## Aluminium profile and dose in a regrown p⁺ layer

An aluminium film on n-type silicon is heated to a peak temperature $T_p$, where it forms a melt saturated with silicon. On cooling, the melt returns silicon to the wafer as an epitaxial layer doped with aluminium. The phase diagram fixes the aluminium concentration of each sublayer and, together with the aluminium mass per unit area, the silicon density and the peak temperature, the position at which it grows.

### Premises and conventions

1. The geometry is planar. The film is pure aluminium of mass $M$ per unit area, and at $T_p$ all of it is in the melt.
2. The melt is uniform in composition. From $T_p$ down to the eutectic temperature $T_e$ it stays on the silicon liquidus, whose silicon weight fraction $F(T)$ increases with $T$.
3. All silicon rejected between $T_p$ and $T_e$ grows on the wafer. The liquid left at $T_e$ freezes as a separate eutectic layer, which is not counted in the p⁺ layer.
4. Solid formed at temperature $T$ takes the solidus concentration $C_{Al}(T)$, in atoms per unit volume. Diffusion in the solid is neglected, so each sublayer keeps the concentration with which it grew. Equilibrium therefore holds at the moving interface, not throughout the solid.
5. The regrown solid contains a silicon mass $\rho_{Si}$ per unit volume, equal to the density of the wafer.
6. The aluminium in the layer acts as an acceptor, and the donor density there is below the resulting acceptor density.

The coordinate $x$ starts at the deepest dissolution front and points towards the melt. The wafer at $x<0$ holds no aluminium and is n-type, while the layer at $x>0$ is p-type. Hence $x=0$ is the deep junction.

### Silicon held by the melt

Let the melt contain aluminium mass $\mu$ and silicon mass $S$ per unit area. The definition of the weight fraction gives

$$F=\frac{S}{S+\mu}\quad\Longrightarrow\quad S=\mu\,g,\qquad g(T)=\frac{F(T)}{1-F(T)} .$$

Since

$$\frac{dg}{dT}=\frac{1}{(1-F)^2}\frac{dF}{dT}>0,$$

the melt holds less silicon per unit mass of aluminium as it cools. At the peak temperature $\mu=M$, so the dissolved silicon had a thickness $Mg(T_p)/\rho_{Si}$. This is the depth of the junction below the original silicon surface.

### Mass balances during regrowth

While the interface advances by $dx$, the solid gains silicon mass $\rho_{Si}\,dx$ and aluminium mass $m_{Al}C_{Al}\,dx$ per unit area, where $m_{Al}$ is the mass of one aluminium atom. The melt loses the same amounts:

$$\rho_{Si}\,dx=-d(\mu g),\qquad m_{Al}C_{Al}\,dx=-d\mu .$$

Define the mass ratio of aluminium to silicon in the solid,

$$r(T)=\frac{m_{Al}C_{Al}(T)}{\rho_{Si}} .$$

Eliminating $dx$ gives $d\mu=r\,d(\mu g)=r\,(g\,d\mu+\mu\,dg)$. For $rg<1$, collecting the terms in $d\mu$ yields

$$\frac{d\mu}{\mu}=\frac{r\,dg}{1-rg} .$$

Integration from $T_e$ to $T_p$, with $\mu(T_p)=M$, gives

$$\mu(T_e)=M e^{-J},\qquad J=\int_{T_e}^{T_p}\frac{r\,g'(T)}{1-rg}\,dT .$$

The aluminium missing from the melt is in the layer. The dose, in atoms per unit area, is therefore

$$D_{full}=\frac{M}{m_{Al}}\left(1-e^{-J}\right).$$

The silicon balance gives the growth increment. Substituting $d\mu$ into $d(\mu g)$,

$$d(\mu g)=\mu\,dg+g\,\frac{\mu r\,dg}{1-rg}=\frac{\mu\,dg}{1-rg},
\qquad dx=-\frac{\mu}{\rho_{Si}}\frac{dg}{1-rg} .$$

### Dilute solid: position and profile

Now add the premise that the solid is dilute: $rg\ll1$ and $J\ll1$ over the whole cooling path. To lowest order $\mu=M$ and $1-rg=1$, so

$$dx=-\frac{M}{\rho_{Si}}\,dg .$$

With $x=0$ at $T=T_p$, integration gives

$$\boxed{x(T)=\frac{M}{\rho_{Si}}\left[g(T_p)-g(T)\right]} \qquad C(x(T))=C_{Al}(T).$$

These two relations are the profile in parametric form. Because $g$ is monotonic, each position corresponds to one growth temperature. The layer ends at $T_e$, and its thickness is

$$W=\frac{M}{\rho_{Si}}\left[g(T_p)-g(T_e)\right].$$

The slope follows from the chain rule:

$$\frac{dC}{dx}=-\frac{\rho_{Si}}{M}\,\frac{dC_{Al}/dT}{dg/dT} .$$

Where the solidus concentration rises with temperature, the aluminium concentration falls from the deep junction towards the melt side.

### Dose

The dose is the integral of the concentration over the layer. As $x$ runs from $0$ to $W$, the temperature runs from $T_p$ to $T_e$. The negative sign in $dx$ reverses these limits:

$$D=\int_0^W C\,dx
=-\frac{M}{\rho_{Si}}\int_{T_p}^{T_e}C_{Al}\frac{dg}{dT}\,dT,$$

$$\boxed{D=\frac{M}{\rho_{Si}}\int_{T_e}^{T_p}C_{Al}(T)\,\frac{dg}{dT}\,dT} .$$

The full balance gives the same result to first order in $r$. There $1-e^{-J}\to J\to\int r\,g'\,dT$, and the factor $m_{Al}$ in $r$ cancels the one in $M/m_{Al}$.

### Closed form for linear phase boundaries

Let $F$ and $C_{Al}$ both be linear in temperature between $T_e$ and $T_p$, with end values $F_e,F_p$ and $C_e,C_p$. Eliminating temperature gives

$$C_{Al}=C_e+\frac{C_p-C_e}{F_p-F_e}(F-F_e).$$

Since $F=g/(1+g)$, the profile becomes explicit:

$$C(x)=C_e+\frac{C_p-C_e}{F_p-F_e}\left[\frac{g_p-\rho_{Si}x/M}{1+g_p-\rho_{Si}x/M}-F_e\right],\qquad 0\le x\le W,$$

where $g_p=g(T_p)$ and $g_e=g(T_e)$.

For the dose, use $dg=dF/(1-F)^2$. The constant part of $C_{Al}$ contributes $C_e(g_p-g_e)$. The linear part is integrated by parts:

$$\int_{F_e}^{F_p}\frac{F-F_e}{(1-F)^2}\,dF
=\left[\frac{F-F_e}{1-F}\right]_{F_e}^{F_p}-\int_{F_e}^{F_p}\frac{dF}{1-F}
=\frac{F_p-F_e}{1-F_p}-\ln\frac{1-F_e}{1-F_p} .$$

Thus

$$D=\frac{M}{\rho_{Si}}\left\{C_e(g_p-g_e)+\frac{C_p-C_e}{F_p-F_e}\left[\frac{F_p-F_e}{1-F_p}-\ln\frac{1-F_e}{1-F_p}\right]\right\}.$$

### Illustration: a power-diode contact alloyed at 800 °C

Consider a model power-diode contact with $M=$ 50 g/m² of aluminium and a peak temperature of 800 °C. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Eutectic temperature $T_e$ | 580 °C |
| Silicon density $\rho_{Si}$ | 2.3 g/cm³ |
| Liquidus weight fraction $F_e$ at $T_e$ | 0.12 |
| Liquidus weight fraction $F_p$ at $T_p$ | 0.28 |
| Solidus concentration $C_e$ at $T_e$ | 4 × 10¹⁸ cm⁻³ |
| Solidus concentration $C_p$ at $T_p$ | 8 × 10¹⁸ cm⁻³ |

Both phase boundaries are taken as linear between these end points. The liquidus gives $g_p=$ 0.389 and $g_e=$ 0.136. The deep junction then lies 8.45 µm below the original silicon surface, and the regrown layer has the thickness

$W=$ 5.49 µm.

The profile starts at $C_p$ at the junction and ends at $C_e$ on the melt side. Between these ends, the sublayer grown at 700 °C lies at $x=$ 2.77 µm and contains 6.18 × 10¹⁸ aluminium atoms per cm³.

Eliminating temperature between the linear phase boundaries gives the explicit profile $C(x)$, plotted here across the regrown layer for $M=$ 50 g/m², $T_p=$ 800 °C and the assumed parameters in the table. The concentration falls continuously from the deep junction, and its slope becomes steeper towards the melt side. The vertical line marks the sublayer grown at 700 °C.

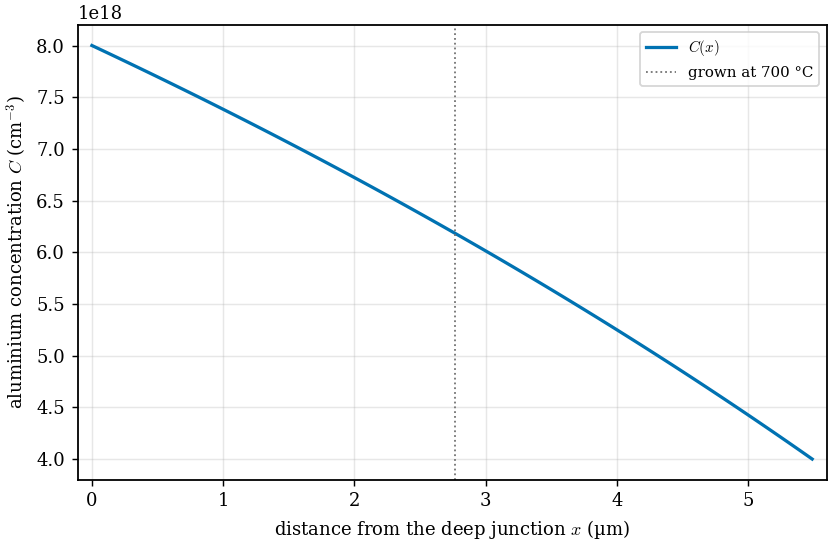

The closed form gives the dose

$D=$ 3.37 × 10¹⁵ cm⁻²,

which corresponds to a mean concentration $D/W=$ 6.13 × 10¹⁸ cm⁻³, between $C_e$ and $C_p$.

The dilute-solid premise can be tested with the full balance. With $m_{Al}=$ 27 amu, it gives $J=$ 3.02 × 10⁻⁵ and a dose that differs from $D$ by a relative amount of 2.1 × 10⁻⁵. For this model contact, the regrown p⁺ layer therefore holds an aluminium dose of 3.37 × 10¹⁵ cm⁻² in a thickness of 5.49 µm.